## Hyperfine satellite intensity as a fingerprint of silicon sites

The areas of the hyperfine satellites in the electron spin resonance spectrum of a defect count the silicon sites to which its unpaired electron is equally coupled.

### Premises and conventions

The defect is modelled as one electron spin $S=1/2$ coupled to the nuclei on $n$ silicon sites. Spin operators are dimensionless. The static field $B$ lies along $z$ and is swept at a fixed microwave frequency $\nu$. The microwave field $B_1\cos 2\pi\nu t$ lies along $x$ and couples to the electron spin. The *intensity* of a line is the area under its absorption curve as a function of $B$. Five premises define the model.

1. **Equivalent sites.** All defects have the same isotropic factor $g>0$. A $^{29}$Si nucleus of spin $\mathbf I$ on any of the $n$ sites contributes the same coupling energy $A\,\mathbf S\cdot\mathbf I$, with $A$ taken positive. No other nucleus couples to the electron.
2. **Random isotopes.** Each site holds, independently of the others, a $^{29}$Si nucleus of spin $1/2$ with probability $p$, where $0<p<1$. It holds a spinless nucleus with probability $q=1-p$.
3. **High field.** With $nA\ll h\nu$, the coupling is kept to first order in the energies and to zeroth order in the states. This replaces $\mathbf S\cdot\mathbf I$ by $S_zI_z$.
4. **Weak drive and high temperature.** The defects absorb independently, at the rate given by Fermi's golden rule, and stay in thermal equilibrium. With $h\nu\ll k_BT$, their level populations are kept to first order in $1/k_BT$.
5. **Common line shape.** Broadening replaces each sharp line by the same profile $L(b)$ of unit area, where $b$ is the distance in field from the line centre.

### Positions of the lines

Consider a defect in which $k$ of the $n$ sites hold $^{29}$Si. By premises 1 and 3 its Hamiltonian is

$$
H=g\mu_BB\,S_z+\left(A S_z-g_N\mu_NB\right)\sum_{i=1}^{k}I_{iz},
$$

where $\mu_B$ and $\mu_N$ are the Bohr and nuclear magnetons and $g_N$ is the nuclear $g$ factor. The operators $S_z$ and $I_{iz}$ commute, so the $2^{k+1}$ product states with quantum numbers $m_s=\pm\tfrac12$ and $m_i=\pm\tfrac12$ are eigenstates. With $M=\sum_i m_i$, their energies are

$$
E=g\mu_BB\,m_s+Am_sM-g_N\mu_NBM. \tag{1}
$$

The drive is $g\mu_BB_1S_x\cos 2\pi\nu t$. The operator $S_x$ reverses $m_s$ and leaves every $m_i$ unchanged, so each of the $2^k$ nuclear states has one transition. The nuclear Zeeman term is the same in its initial and final levels and cancels from the transition energy:

$$
\Delta E=g\mu_BB+AM.
$$

Setting $\Delta E=h\nu$ gives the resonance fields

$$
B_M=B_0-aM,\qquad B_0=\frac{h\nu}{g\mu_B},\qquad a=\frac{A}{g\mu_B}. \tag{2}
$$

A defect with $k=0$ gives one line at $B_0$. A defect with $k=1$ has $M=\pm\tfrac12$ and gives a doublet at $B_0\mp a/2$, whose two members are the satellites.

### Every defect contributes the same area

To turn isotope probabilities into intensities, we need the area of one transition. The resonant part of the drive has amplitude $g\mu_BB_1/2$, and the squared matrix element of $S_x$ between the two electron states is $1/4$ for every nuclear state. The golden rule therefore gives the rate

$$
w=\frac{2\pi}{\hbar}\left(\frac{g\mu_BB_1}{2}\right)^2\frac14\,\delta(\Delta E-h\nu)
=\frac{\pi (g\mu_BB_1)^2}{8\hbar}\,\delta(\Delta E-h\nu).
$$

The energies (1) sum to zero, so the partition function equals $2^{k+1}$ to first order in $1/k_BT$. A level of energy $E$ then has the population $(1-E/k_BT)/2^{k+1}$, and the lower level of a transition exceeds the upper in population by

$$
\Delta f=\frac{\Delta E}{2^{k+1}k_BT}.
$$

Absorption and stimulated emission have the same rate $w$, so the net absorbed power is $h\nu\,w\,\Delta f$. In the integral over $B$, the delta function sets $\Delta E=h\nu$ and supplies a factor $1/(g\mu_B)$. The area of one transition is thus

$$
\int h\nu\,w\,\Delta f\,dB=\frac{C}{2^k},\qquad
C=\frac{\pi g\mu_BB_1^2(h\nu)^2}{16\hbar k_BT}. \tag{3}
$$

By premise 5, broadening leaves this area unchanged. The $2^k$ transitions of a defect have equal areas, and their sum is $C$ whatever the value of $k$. The fraction of the total intensity carried by a class of defects therefore equals the fraction of defects in that class.

### The doublet from a single $^{29}$Si nucleus

By premise 2, a specified set of $k$ sites holds $^{29}$Si, with spinless nuclei on all the others, with probability $p^kq^{n-k}$. There are $\binom nk$ such sets, and by premise 1 they give the same spectrum. Defects with $k$ magnetic nuclei therefore carry the intensity fraction

$$
P_k=\binom nk p^kq^{n-k}.
$$

These fractions add up to $(p+q)^n=1$ by the binomial theorem. The line of the defects without $^{29}$Si carries $P_0=(1-p)^n$, and the doublet from a single $^{29}$Si carries

$$
\boxed{P_1=n\,p\,(1-p)^{n-1}.} \tag{4}
$$

By (3) the two members of the doublet share this fraction equally. The intensity of each, relative to the line of the defects without $^{29}$Si, is

$$
\boxed{r=\frac{P_1/2}{P_0}=\frac{np}{2(1-p)}=nx,\qquad x\equiv\frac{p}{2(1-p)}.} \tag{5}
$$

Under premises 1 to 5, equations (4) and (5) hold for every $n\ge1$ and every $p$ between 0 and 1. Each additional equivalent site raises $r$ by the same step $x$.

### Coinciding lines from several $^{29}$Si nuclei

Equation (5) compares two classes of defects, whereas a spectrum sorts transitions by $M$. A defect with even $k\ge2$ has states with $M=0$, which add to the central line. A defect with odd $k\ge3$ has states with $M=\pm\tfrac12$, which add to the satellites. The ratio of the full lines must include both.

Write $j=2M$, and let $W_j$ be the intensity fraction at the field $B_0-ja/2$. By (3), a specified arrangement of $k$ magnetic nuclei in a specified nuclear state has the weight $p^kq^{n-k}2^{-k}=q^nx^k$. For $j\ge0$, a state contributing to $W_j$ has $l+j$ nuclear spins up, $l$ spins down and $n-2l-j$ spinless sites, for some integer $l\geq 0$. Counting these arrangements with the multinomial coefficient gives

$$
W_j=q^n\sum_{l=0}^{\lfloor (n-j)/2\rfloor}\frac{n!}{l!\,(l+j)!\,(n-2l-j)!}\,x^{2l+j}. \tag{6}
$$

Reversing all nuclear spins shows that $W_{-j}=W_j$, so the pattern is symmetric about $B_0$ and is unchanged by a reversal of the sign of $A$.

Define

$$
t_l=\frac{n!}{(l!)^2\,(n-2l)!}\,x^{2l},\qquad 0\le l\le\lfloor n/2\rfloor .
$$

The term of index $l$ in $W_1$ is the corresponding term in $W_0$ multiplied by $x(n-2l)/(l+1)$. For even $n$ this factor vanishes at $l=n/2$, so both sums can be given the same range. The area of one full satellite relative to the full central line is then

$$
R=\frac{W_1}{W_0}=x\,\frac{\sum_l t_l\,\dfrac{n-2l}{l+1}}{\sum_l t_l}. \tag{7}
$$

Keeping the terms with $l=0$ reproduces $r=nx$. To bound the effect of the others, divide (7) by $r$ and use the identity

$$
1-\frac{n-2l}{n(l+1)}=\frac{n+2}{n}\,\frac{l}{l+1},
$$

which gives

$$
1-\frac Rr=\frac{n+2}{n}\;\frac{\sum_l t_l\,\dfrac{l}{l+1}}{\sum_l t_l}. \tag{8}
$$

No term on the right is negative, so $R\le r$. For $l\ge1$, the definition of $t_l$ yields

$$
\frac{l}{l+1}\,t_l=\frac{(n-2l+2)(n-2l+1)}{l(l+1)}\,x^2\,t_{l-1}\le\frac{n(n-1)}{2}\,x^2\,t_{l-1},
$$

because the numerator of the fraction is largest, and its denominator smallest, at $l=1$. Summing over $l\ge1$ shows that the upper sum in (8) is at most $n(n-1)x^2/2$ times the lower sum. Hence

$$
0\le1-\frac Rr\le\varepsilon_n,\qquad \varepsilon_n=\frac{(n-1)(n+2)}{2}\,x^2. \tag{9}
$$

For one site $R=r$. For two sites (7) gives $R=2x/(1+2x^2)$. For any $n$, the expression $np/[2(1-p)]$ gives the ratio of the full lines with a fractional excess $(r-R)/r$ of at most $\varepsilon_n$.

### Counting the sites

The ratio $R$ depends on $n$ and $p$ and contains neither the number of defects, nor the constant $C$, nor the coupling $A$. The splitting of the satellites determines $A$ through (2). To count the sites from a known abundance and a reading $R_{\rm obs}$, define the estimate

$$
\hat n=\frac{R_{\rm obs}}{x}=\frac{2(1-p)}{p}\,R_{\rm obs}. \tag{10}
$$

If the reading differs from $R$ by at most $\delta R$, the triangle inequality and (9) give $|\hat n-n|\le n\varepsilon_n+\delta R/x$. Rounding $\hat n$ to the nearest integer therefore returns $n$ whenever

$$
n\varepsilon_n+\frac{\delta R}{x}<\frac12. \tag{11}
$$

Isotopic depletion lowers the first term as $x^2$ and, at fixed $\delta R$, raises the second as $1/x$.

The areas that enter $R$ are the coefficients in the decomposition of the absorption spectrum of $N$ defects,

$$
Y(B)=NC\sum_{j=-n}^{n}W_j\,L\!\left(B-B_0+\frac{ja}{2}\right). \tag{12}
$$

The height of $Y$ at a satellite includes the tail of the central line. For a Lorentzian $L(b)=(\Gamma/\pi)/(b^2+\Gamma^2)$ of half-width $\Gamma$, this tail, relative to the peak of the central line, is

$$
\tau=\frac{L(a/2)}{L(0)}=\frac{1}{1+a^2/4\Gamma^2}. \tag{13}
$$

On the same scale the satellite itself has the height $R\le nx$. At fixed $a$ and $\Gamma$, the tail therefore exceeds the satellite once depletion has made $nx<\tau$.

### Illustration: oxide on isotopically depleted silicon

An oxide is grown on silicon depleted to $p=$ 0.1 % $^{29}$Si, and its silicon sites are taken to have this same abundance. Let electrical stress create one species of paramagnetic defect in it, with $n$ known to lie between 1 and 4. The model defect has the assumed parameters $g=$ 2, $a=$ 10 mT and Lorentzian half-width $\Gamma=$ 0.1 mT. The spectrum is taken at 35 GHz and 300 K.

By (2), the model's central line lies at 1250 mT, with the satellites 5.0 mT to either side. The small parameters of premises 3 and 4 are $nA/h\nu\le$ 0.032 and $h\nu/k_BT=$ 0.0056. The step per site is $x=$ 0.05005 %, and equations (4), (5) and (9) give the following values.

| $n$ | Doublet fraction $P_1$ (%) | Satellite ratio $r$ (%) | Bound $\varepsilon_n$ |
|---|---|---|---|
| 1 | 0.1000 | 0.05005 | 0 |
| 2 | 0.1998 | 0.1001 | 5.01 × 10⁻⁷ |
| 3 | 0.2994 | 0.1502 | 1.25 × 10⁻⁶ |
| 4 | 0.3988 | 0.2002 | 2.25 × 10⁻⁶ |

Suppose that decomposing the spectrum according to (12) gives $R_{\rm obs}=$ 0.105 %, with an error of at most $\delta R=$ 0.01 %. Equation (10) gives $\hat n=$ 2.10. The left side of (11) is at most 0.20 for all four candidates, which is below $1/2$, so $n=2$.

For this two-site model the tail (13) is $\tau=$ 0.0400 %, and the full spectrum (12) has the height ratio $Y(B_0+a/2)/Y(B_0)=$ 0.140 %. Used in (10) in place of the area ratio, this height ratio would give 2.80 and round to three sites. The areas identify a defect whose electron is coupled equally to two silicon sites, and whose doublet from a single $^{29}$Si carries 0.1998 % of the total intensity.

The plot below shows the area ratios $r=nx$ for one to four sites against the abundance $p$, together with the height ratio $Y(B_0+a/2)/Y(B_0)$ of the two-site model at fixed $a=$ 10 mT and $\Gamma=$ 0.1 mT. At the larger abundances the height ratio stays close to the two-site line, but with depletion it levels off toward the tail $\tau$ while the area ratios keep falling. At $p=$ 0.1 % it already lies nearest the three-site line, and with further depletion it rises above even the four-site line.

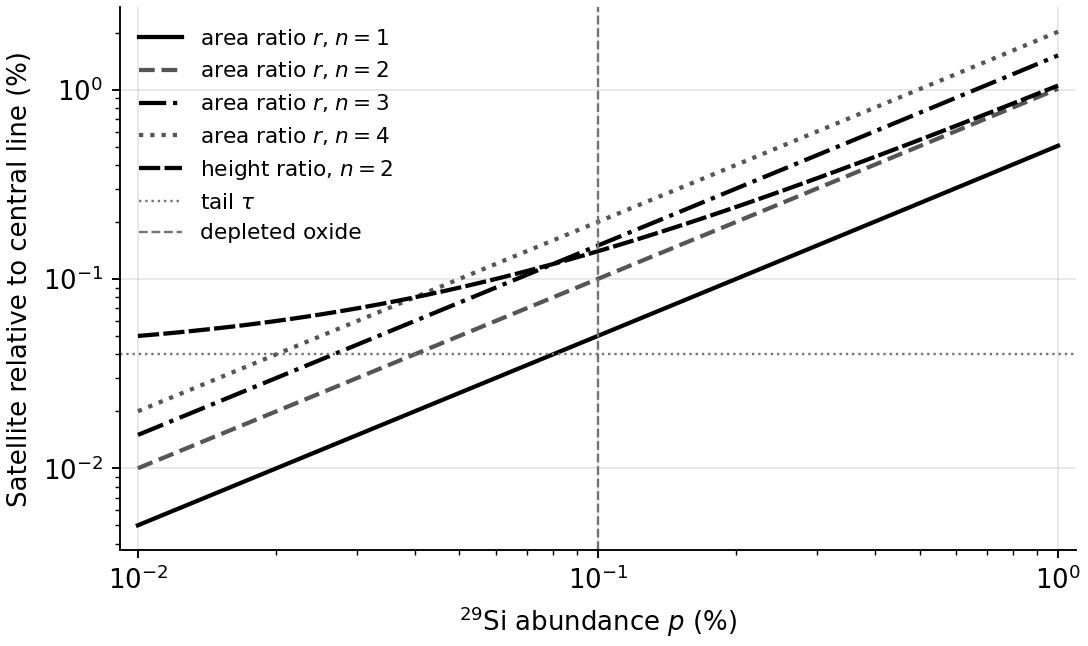

